# Where the Stokes phase matters in a double passage

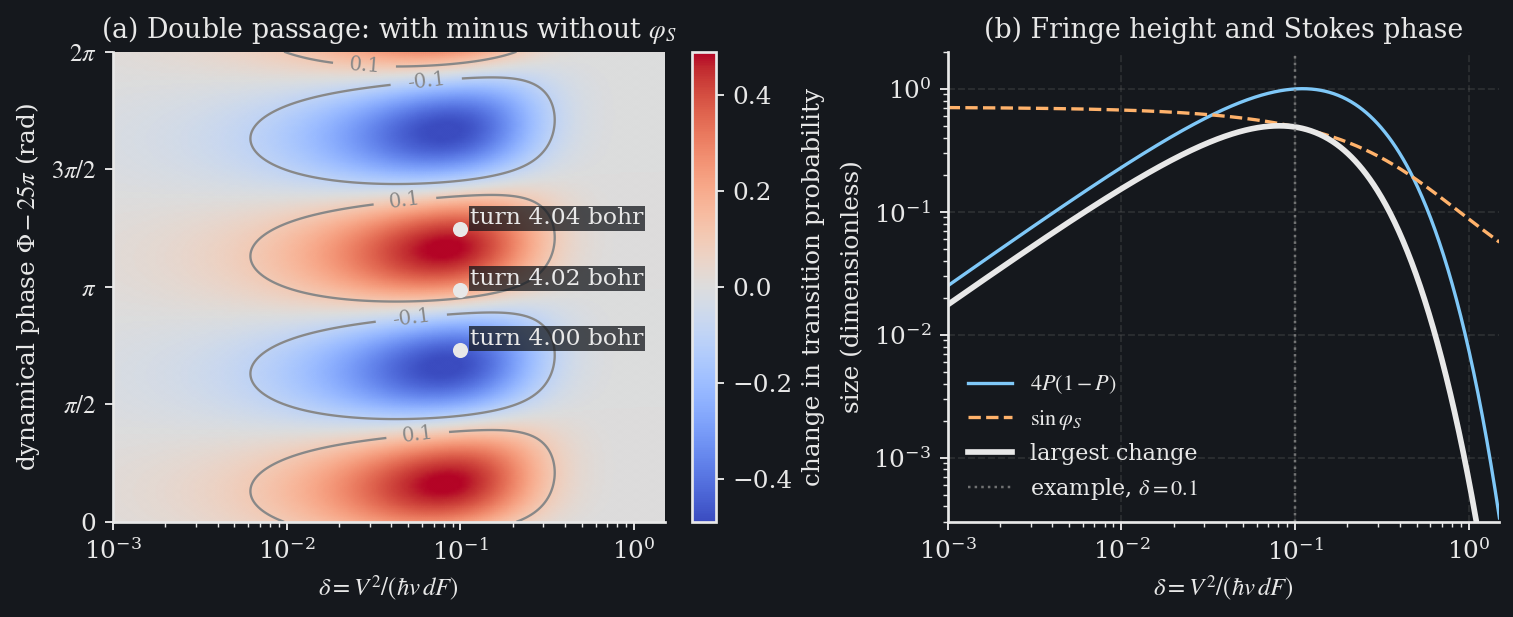

**Figure 1.** Effect of the Stokes phase $\varphi_S$ on the probability of changing diabatic state after two passages of a linear level crossing, from the analytic Landau–Zener solution. The parameter $\delta=V^2/(\hbar v\,dF)$ contains the coupling $V$, speed $v$ and force difference $dF$; $P=e^{-2\pi\delta}$ is the single-passage diabatic survival probability. **(a)** Probability with $\varphi_S$ minus probability without it. The dynamical phase $\Phi$ is the time integral of the adiabatic gap between the crossings, divided by $2\hbar$. Grey contours mark changes of $\pm0.1$. Dots: sudden reversal at the stated distance beyond the crossing, for $V=0.002$ hartree, $dF=0.02$ hartree/bohr and $v=0.002$ atomic units. **(b)** Fringe height $4P(1-P)$, $\sin\varphi_S$, and their product, the largest change at each $\delta$.

## Range and size of the effect

The transition probability is $4P(1-P)\sin^2(\Phi+\varphi_S)$, so including the Stokes phase changes it by

$$4P(1-P)\,\sin\varphi_S\,\sin(2\Phi+\varphi_S).$$

This change can exceed 0.1 only for $\delta$ between about 0.006 and 0.35, the span of the closed contours in Fig. 1a. At fixed $V$ and $dF$, that covers a factor of nearly 60 in speed. The white maximum in Fig. 1b gives the greatest possible error from omitting $\varphi_S$. Near it, at $\delta=0.1$, moving the reversal point from 4.00 to 4.04 bohr is enough to reverse the sign of the error (dots, Fig. 1a). These dots assume constant speed along a prescribed path; in a real collision the forces would alter $\Phi$.

The contours also record the phase itself. Their tips lie where $|\sin(2\Phi+\varphi_S)|=1$; for the lowest red lobe this means $\varphi_S=\pi/2-2(\Phi-25\pi)$. Its left and right tips, at heights of about 0.4 and 0.65 rad, give $\varphi_S\approx0.8$ and 0.3 rad.

## Two weak limits

The effect fades on both sides mainly because the fringes do: their height contains both $1-P$, which vanishes at small $\delta$, and $P$, which vanishes at large $\delta$. What differs is the phase. Towards small $\delta$ it persists: the white and blue curves fall together at a nearly constant separation, and the largest change remains about 70% of the fringe height. The phase is then negligible for the absolute probability, but not for the fringe positions. Towards large $\delta$ the phase dies out as well, but more slowly than the fringes. Between $\delta=0.1$ and 1, $\sin\varphi_S$ loses less than one decade and the fringe height more than two. If $\Phi$ is averaged over many fringes, the Stokes phase drops out at every $\delta$, leaving $2P(1-P)$.